# Stretched-exponential threshold shift from dispersive hydrogen diffusion

## 1. Premises and conventions

I consider a model of an n-channel thin-film transistor with an amorphous In–Ga–Zn–O (a-IGZO) channel and a SiO₂ gate insulator. Source and drain are grounded, the temperature $T$ is constant, and at $t=0$ the gate is stepped to a constant positive voltage $V_G$. I want the threshold shift

$$\Delta V_{th}(t)=V_{th}(t)-V_{th0},$$

where $V_{th0}$ is the threshold voltage before stress.

I write $q>0$ for the elementary charge and $k_B$ for Boltzmann's constant. The numbers of channel electrons and of stress-created defects per unit gate area are $n$ and $N$. The initial overdrive is $V_0=V_G-V_{th0}>0$, and the remaining overdrive is

$$U(t)=V_G-V_{th}(t)=V_0-\Delta V_{th}(t).$$

Four premises define the model.

**P1. Charge sheet.** The insulator has thickness $d$, relative permittivity $\varepsilon_{ox}$ and capacitance per unit area $C_{ox}=\varepsilon_{ox}\varepsilon_0/d$. Channel electrons and new defects lie in a laterally uniform sheet at the interface between channel and insulator. As long as $n>0$, the potential of this sheet and all other charges in the channel and insulator stay constant.

**P2. Defects.** There are no stress-created defects at $t=0$, and $N(t)$ is continuous. Each new defect binds one electron, which no longer conducts, and so carries the charge $-q$. No defect is removed or emptied during the stress.

**P3. Rate law.** A defect forms in a reaction that needs a channel electron and a diffusing hydrogen atom. Its rate is proportional to the electron density and to the hydrogen diffusivity $D(t)$:

$$\frac{dN}{dt}=\kappa\,D(t)\,n(t). \tag{1}$$

The rate prefactor $\kappa$ has the dimension of an inverse area and depends neither on time nor on gate voltage. The hydrogen is uniformly distributed, and the reaction neither depletes it nor changes its motion.

**P4. Dispersive diffusion.** For all $t>0$, with the clock started at the onset of stress,

$$D(t)=D_0\,(wt)^{b-1},\qquad 0<b<1. \tag{2}$$

Here $D_0$ is a diffusivity, $w$ a frequency and $b$ the dispersion exponent, all independent of time and gate voltage. By $D(t)$ I mean the instantaneous diffusivity, defined through the mean square displacement along one axis in an unbounded medium: $d\langle x^2\rangle/dt=2D(t)$.

Sections 2 and 3 obtain the threshold shift from these four premises. Section 4 adds a trapping model that yields the power law of P4 at long times and fixes $b$ and $D_0$.

## 2. From defects to threshold shift

By Gauss's law the charge on the gate balances the charge in the insulator and the channel. Under P1 the sheet potential and the pre-existing charges contribute a constant, which I collect in a voltage $V_c$. With the charge $-q$ for each electron and each defect,

$$C_{ox}\,(V_G-V_c)=q\,(n+N).$$

I define the threshold voltage as the gate voltage at which this linear relation, taken at fixed $N$, extrapolates to $n=0$. That gives $V_{th}=V_c+qN/C_{ox}$. Since $N=0$ at the start, $V_c=V_{th0}$, and therefore

$$\Delta V_{th}=\frac{qN}{C_{ox}},\qquad n=\frac{C_{ox}}{q}\,\bigl(V_0-\Delta V_{th}\bigr)=\frac{C_{ox}}{q}\,U. \tag{3}$$

Negative defect charge thus moves the threshold to more positive voltages. Adding the two densities in (3) gives

$$n+N=n_0,\qquad n_0=\frac{C_{ox}V_0}{q}.$$

The gate voltage fixes the total number of electrons in the sheet, and each defect takes one of them out of the conducting population.

The second relation in (3) shows that the rate (1) is proportional to the remaining overdrive. I multiply (1) by $q/C_{ox}$ and use (3) on both sides. The capacitance cancels, and I am left with a closed equation for the shift:

$$\frac{d\,\Delta V_{th}}{dt}=\kappa\,D(t)\,\bigl(V_0-\Delta V_{th}\bigr),\qquad \Delta V_{th}(0)=0. \tag{4}$$

## 3. Solving the rate equation

In terms of the remaining overdrive, (4) reads $dU/dt=-\kappa D(t)\,U$ with $U(0)=V_0$. The coefficient diverges as $t\to0$, so I work with its integral,

$$\Theta(t)=\int_0^t D(t')\,dt'=\tfrac12\langle x^2\rangle .$$

For the power law (2),

$$\Theta(t)=D_0\,w^{b-1}\int_0^t t'^{\,b-1}\,dt'=\frac{D_0}{b\,w}\,(wt)^b. \tag{5}$$

The integral converges at its lower limit because $b>0$. Hence $\Theta$ is continuous and $\Theta(0)=0$.

Now I use $e^{\kappa\Theta}$ as an integrating factor. For every $t>0$,

$$\frac{d}{dt}\Bigl(U\,e^{\kappa\Theta}\Bigr)=e^{\kappa\Theta}\Bigl(\frac{dU}{dt}+\kappa D\,U\Bigr)=0.$$

The product is therefore constant for $t>0$. Both factors are continuous at $t=0$, so the constant is $U(0)=V_0$. This establishes the solution and its uniqueness together:

$$U(t)=V_0\,e^{-\kappa\Theta(t)},\qquad \Delta V_{th}(t)=V_0\Bigl[1-e^{-\kappa\Theta(t)}\Bigr]. \tag{6}$$

The overdrive remains positive at every finite time, so the condition $n>0$ in P1 is met throughout.

It remains to put the exponent into a convenient form. I define $\tau$ as the time at which $\kappa\Theta=1$. By (5),

$$\frac{\kappa D_0}{b\,w}\,(w\tau)^b=1 .$$

Dividing $\kappa\Theta(t)$ by the left side of this equation gives $\kappa\Theta(t)=(t/\tau)^b$. Solving the same equation for $\tau$ and inserting into (6), I obtain the result:

$$\boxed{\;\Delta V_{th}(t)=V_0\Bigl\{1-\exp\bigl[-(t/\tau)^b\bigr]\Bigr\}\;} \tag{7}$$

$$\boxed{\;\tau=\frac1w\left(\frac{b\,w}{\kappa D_0}\right)^{1/b}\;} \tag{8}$$

The product $\kappa D_0$ is a rate, so the bracket in (8) is dimensionless and $\tau$ is a time. An equivalent form is $\tau^b=b/(\kappa D_0w^{b-1})$. It shows that $D_0$ and $w$ enter through the single combination $D_0w^{b-1}$, as they do in (2).

The stretching exponent in (7) is the dispersion exponent of the diffusivity. For $b\to1$ the diffusivity becomes the constant $D_0$, and (7) becomes a simple exponential with $\tau=1/(\kappa D_0)$. For $b<1$ the fractional rate at which overdrive is lost,

$$-\frac1U\frac{dU}{dt}=\kappa D(t)=\frac b\tau\left(\frac t\tau\right)^{b-1},$$

falls with time. The drift of the threshold thus slows for two reasons: the channel loses electrons, and the hydrogen loses mobility.

## 4. A trapping model for the power law

To connect $b$ and $D_0$ with the motion of hydrogen, I add three premises.

**T1.** Each hydrogen atom moves independently of the others. It is either mobile, with constant diffusivity $D_f$, or at rest in a trap. All participating atoms are mobile at $t=0$.

**T2.** A mobile atom is captured at the constant rate $\gamma$, independent of position. At each capture the trap depth $E\ge0$ is drawn anew from the normalised density $g(E)=e^{-E/E_0}/E_0$.

**T3.** A trapped atom is released at the rate $r(E)=w\,e^{-E/k_BT}$, and $k_BT<E_0$.

I identify the attempt frequency in T3 with the $w$ of P4 and set

$$b=\frac{k_BT}{E_0}, \tag{9}$$

which lies between 0 and 1 by T3. The calculation below shows that this ratio is the exponent in (5).

### Mobile fraction

Let $p(t)$ be the probability that an atom is mobile, and $f(E,t)\,dE$ the probability that it sits in a trap with depth in $dE$. An atom that has been mobile for a total time $t_m$ has the mean square displacement $2D_ft_m$. The average of $t_m$ up to time $t$ is the integral of $p$, so

$$\Theta(t)=D_f\int_0^t p(t')\,dt',\qquad D(t)=D_f\,p(t). \tag{10}$$

In this model the rate (1) is therefore proportional to the mobile fraction of the hydrogen.

Capture and release, together with conservation of probability, give

$$\frac{\partial f}{\partial t}=\gamma\,g(E)\,p-r(E)\,f,\qquad p+\int_0^\infty f\,dE=1,$$

with $f(E,0)=0$. I take Laplace transforms, $\tilde p(s)=\int_0^\infty e^{-st}p(t)\,dt$ with $s>0$. The first equation yields $\tilde f=\gamma g\,\tilde p/(s+r)$. The second becomes $\tilde p+\int\tilde f\,dE=1/s$. Eliminating $\tilde f$,

$$\tilde p(s)=\frac{1}{s\,[1+\gamma K(s)]},\qquad K(s)=\int_0^\infty\frac{g(E)\,dE}{s+r(E)}. \tag{11}$$

### The integral over trap depths

I substitute $u=e^{-E/k_BT}$ and write $z=s/w$. Then $r=wu$, $e^{-E/E_0}=u^b$ and $|dE|=k_BT\,du/u$. The weight $g\,dE$ turns into $b\,u^{b-1}du$ on $0<u<1$, and

$$K=\frac bw\int_0^1\frac{u^{b-1}}{z+u}\,du .$$

I write this as the integral from 0 to infinity minus the part beyond $u=1$. For $0<b<1$, Euler's integral is

$$\int_0^\infty\frac{u^{b-1}}{z+u}\,du=\frac{\pi}{\sin\pi b}\,z^{b-1}.$$

Hence

$$wK=B\,z^{b-1}-\rho(z),\qquad \rho(z)=b\int_1^\infty\frac{u^{b-1}}{z+u}\,du,$$

where, by the reflection formula of the gamma function,

$$B=\frac{\pi b}{\sin\pi b}=\Gamma(1+b)\,\Gamma(1-b).$$

Dropping $z$ from the denominator enlarges the integrand of $\rho$, so $0<\rho<b/(1-b)$.

Next I factor the leading power out of the bracket in (11):

$$1+\gamma K=\frac\gamma w\,B\,z^{b-1}\,[1+\delta(z)],\qquad \delta(z)=\frac{w/\gamma-\rho(z)}{B}\,z^{1-b}.$$

Since $s=wz$, the transform of the mobile fraction is

$$\tilde p(s)=\frac{1}{\gamma B}\left(\frac ws\right)^{b}\frac{1}{1+\delta}. \tag{12}$$

The difference of two positive numbers is smaller in magnitude than the larger of them, which gives the bound

$$|\delta|\le\frac1B\,\max\!\left(\frac w\gamma,\ \frac{b}{1-b}\right)\left(\frac sw\right)^{1-b}. \tag{13}$$

Because $b<1$, the correction $\delta$ vanishes as $s\to0$.

### Return to the time domain

Karamata's Tauberian theorem states that if $p\ge0$ and $\tilde p(s)\sim A\,s^{-b}$ as $s\to0$, with $b>0$, then $\int_0^tp\,dt'\sim A\,t^b/\Gamma(1+b)$ as $t\to\infty$. The sign $\sim$ means that the ratio of the two sides tends to 1. A probability is non-negative, and (12) and (13) supply the required behaviour with $A=w^b/(\gamma B)$. With (10) I find

$$\Theta(t)\sim\frac{\ell^2}{G(b)}\,(wt)^b, \tag{14}$$

where

$$\ell^2=\frac{D_f}{\gamma},\qquad G(b)=B\,\Gamma(1+b)=\Gamma(1+b)^2\,\Gamma(1-b).$$

This has the form of (5), with the exponent (9). Equating the coefficients of $(wt)^b$ in the two expressions fixes

$$D_0=\frac{b\,w\,\ell^2}{G(b)}. \tag{15}$$

Within the trapping model, P4 amounts to using the long-time form (14) at all $t>0$, and I do so from here on. Equations (7) and (8) rest on P1–P4. The values (9) and (15) of their parameters rest on T1–T3 in addition.

## 5. Consequences

In this section I abbreviate $y=(t/\tau)^b$.

### Dependence on gate voltage

No quantity in (8) depends on $V_G$. At a given temperature the curves $\Delta V_{th}/V_0$ for different overdrives therefore coincide. Each passes through $1-1/e$ at $t=\tau$, whatever the value of $b$, and tends to 1 as $t\to\infty$. In that limit the threshold reaches the gate voltage and $N$ reaches $n_0$.

### Early times

Taylor's theorem with remainder gives $1-e^{-y}=y-\tfrac12y^2e^{-\xi}$ for some $\xi$ between 0 and $y$. It follows that

$$V_0\,y\left(1-\frac y2\right)\le\Delta V_{th}\le V_0\,y. \tag{16}$$

The shift starts as the power law $V_0(t/\tau)^b$ and lies below it by at most the fraction $y/2$ of that power law. Since $dy/d\ln t=by$, the slope on doubly logarithmic axes is

$$m=\frac{d\ln\Delta V_{th}}{d\ln t}=b\,\frac{y}{e^y-1}. \tag{17}$$

As $e^y-1>y$ for $y>0$, this slope is smaller than $b$, and it approaches $b$ as $t\to0$.

### Time to a given shift

Solving (7) for $y$ gives $y=-\ln(1-\Delta V_{th}/V_0)$. A second logarithm yields

$$\ln\!\left[-\ln\!\left(1-\frac{\Delta V_{th}}{V_0}\right)\right]=b\ln\frac t\tau .$$

The left side is a linear function of $\ln t$ with slope $b$ and a zero at $t=\tau$, so both parameters can be read from one straight line. A chosen shift $\Delta V_c<V_0$ is reached at

$$t_c=\tau\left[-\ln\!\left(1-\frac{\Delta V_c}{V_0}\right)\right]^{1/b}. \tag{18}$$

Applying (18) to the fractions $9/10$ and $1/10$ of the full shift, I get the ratio of the two times,

$$\frac{t_{9/10}}{t_{1/10}}=\left[\frac{\ln10}{\ln(10/9)}\right]^{1/b}. \tag{19}$$

The bracket exceeds 1, so a smaller $b$ spreads the drift over more decades of time.

### Dependence on temperature

Inserting (15) into (8) gives $w\tau=[G/(\kappa\ell^2)]^{1/b}$. With $1/b=E_0/k_BT$ this becomes

$$\tau=\frac1w\,\exp\!\left(\frac{E_\tau}{k_BT}\right),\qquad E_\tau=E_0\ln\frac{G(b)}{\kappa\ell^2}. \tag{20}$$

Comparison with T3 shows that $E_\tau$ is the depth of the trap whose mean release time equals $\tau$.

For the Arrhenius slope I add the premise that $w$, $E_0$ and $\kappa\ell^2$ do not depend on temperature. The energy $E_\tau$ still does, through $G(b)$. I differentiate $\ln(w\tau)=(1/b)\ln[G/(\kappa\ell^2)]$ with respect to $1/k_BT=1/(bE_0)$ and use $db/d(1/b)=-b^2$:

$$E_a=\frac{d\ln(w\tau)}{d(1/k_BT)}=E_\tau-k_BT\,\bigl[2\psi(1+b)-\psi(1-b)\bigr]. \tag{21}$$

Here $\psi=\Gamma'/\Gamma$ is the digamma function, and the square bracket is $d\ln G/db$.

## 6. Numerical illustration

I take the model a-IGZO transistor with 100 nm of SiO₂, stressed at $V_G$ = 20 V and 60 °C, that is $T$ = 333.15 K. The following parameters are all assumed, so the results are those of the model and not measured properties of a-IGZO or SiO₂.

| Assumed parameter | Value |
|---|---|
| Relative permittivity $\varepsilon_{ox}$ | 4 |
| Initial threshold $V_{th0}$ | 2 V |
| Width of the trap distribution $E_0$ | 60 meV |
| Attempt frequency $w$ | 10¹² s⁻¹ |
| Capture rate $\gamma$ | 2 × 10¹² s⁻¹ |
| Diffusivity of mobile hydrogen $D_f$ | 2 × 10⁻³ cm²/s |
| Rate prefactor $\kappa$ | 10⁷ cm⁻² |

The electrostatics gives $V_0$ = 18 V, $C_{ox}$ = 35.4 nF/cm² and $n_0$ = 3.98 × 10¹² cm⁻².

The thermal energy is $k_BT$ = 28.7 meV, which is below $E_0$ as T3 requires. Equation (9) gives $b$ = 0.478, from which $B$ = 1.51 and $G$ = 1.33. With $\ell^2$ = 1.00 × 10⁻¹⁵ cm², equation (15) gives $D_0$ = 3.59 × 10⁻⁴ cm²/s. The characteristic time (8) is then

$\tau$ = 9.58 × 10⁴ s.

The energy in (20) is $E_\tau$ = 1.123 eV, and the Arrhenius slope (21) at this temperature is $E_a$ = 1.068 eV.

I evaluate the diffusivity from (2), the shift from (7), the defect density from (3) and the logarithmic slope from (17):

| $t$ (s) | $D$ (cm²/s) | $\Delta V_{th}$ (V) | $N$ (cm⁻²) | $m$ |
|---|---|---|---|---|
| 10 | 5.95 × 10⁻¹¹ | 0.223 | 4.92 × 10¹⁰ | 0.476 |
| 100 | 1.79 × 10⁻¹¹ | 0.662 | 1.46 × 10¹¹ | 0.470 |
| 1000 | 5.39 × 10⁻¹² | 1.92 | 4.24 × 10¹¹ | 0.452 |
| 10⁴ | 1.62 × 10⁻¹² | 5.18 | 1.14 × 10¹² | 0.402 |
| 10⁵ | 4.88 × 10⁻¹³ | 11.5 | 2.54 × 10¹² | 0.275 |

At $s=1/t$ for the first row, the bound (13) on the correction to the transform is 1.0 × 10⁻⁷, and it decreases for the later rows. In the first row the early-time power law gives 0.2240 V against 0.2226 V from (7). The deficit is 0.620 % of the power-law value, within the limit of 0.622 % set by (16).

The threshold shift $\Delta V_{th}$ from (7) is plotted against the stress time on doubly logarithmic axes for $V_0$ = 18 V, $b$ = 0.478 and $\tau$ = 9.58 × 10⁴ s. It follows the power law $V_0(t/\tau)^b$ at early times, then bends below it and saturates at $V_0$. The simple exponential of a constant diffusivity with the same $\tau$ crosses it at $t=\tau$, lying far lower at early times and approaching $V_0$ sooner.

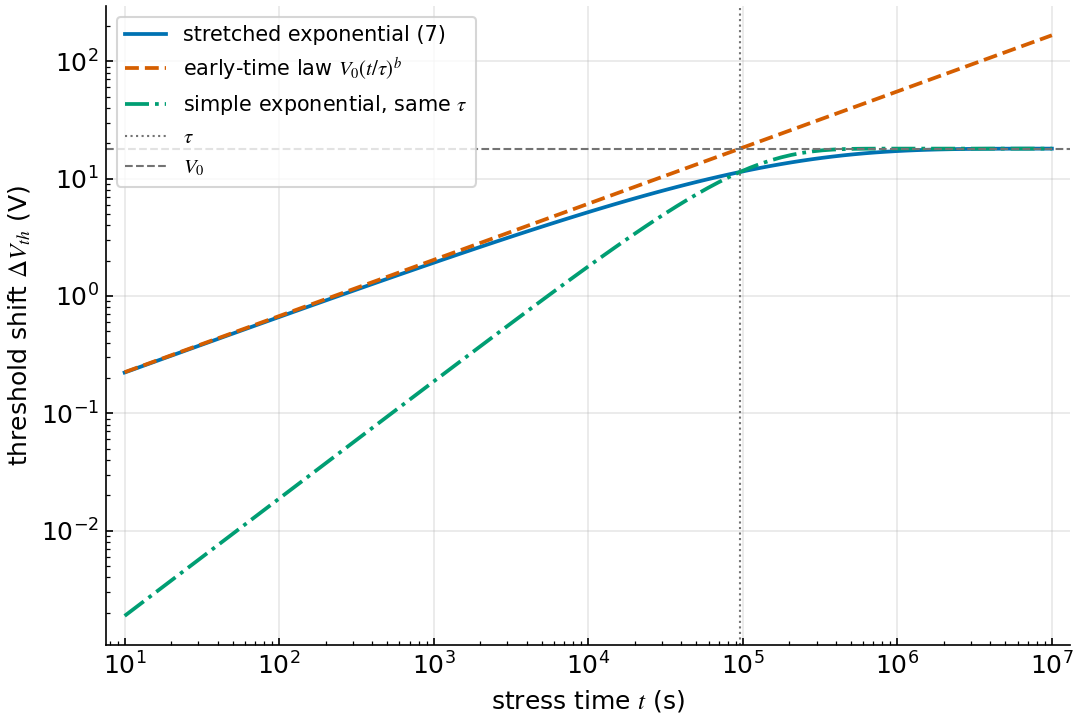

By (19), the times at which the shift reaches nine tenths and one tenth of $V_0$ differ by a factor of 630, compared with 21.9 for a constant diffusivity. Finally, (18) puts a threshold shift of 1 V at $t_c$ = 242 s. Halving the overdrive leaves $b$ and $\tau$ unchanged and postpones the same shift to 1100 s, a factor of 4.53 later.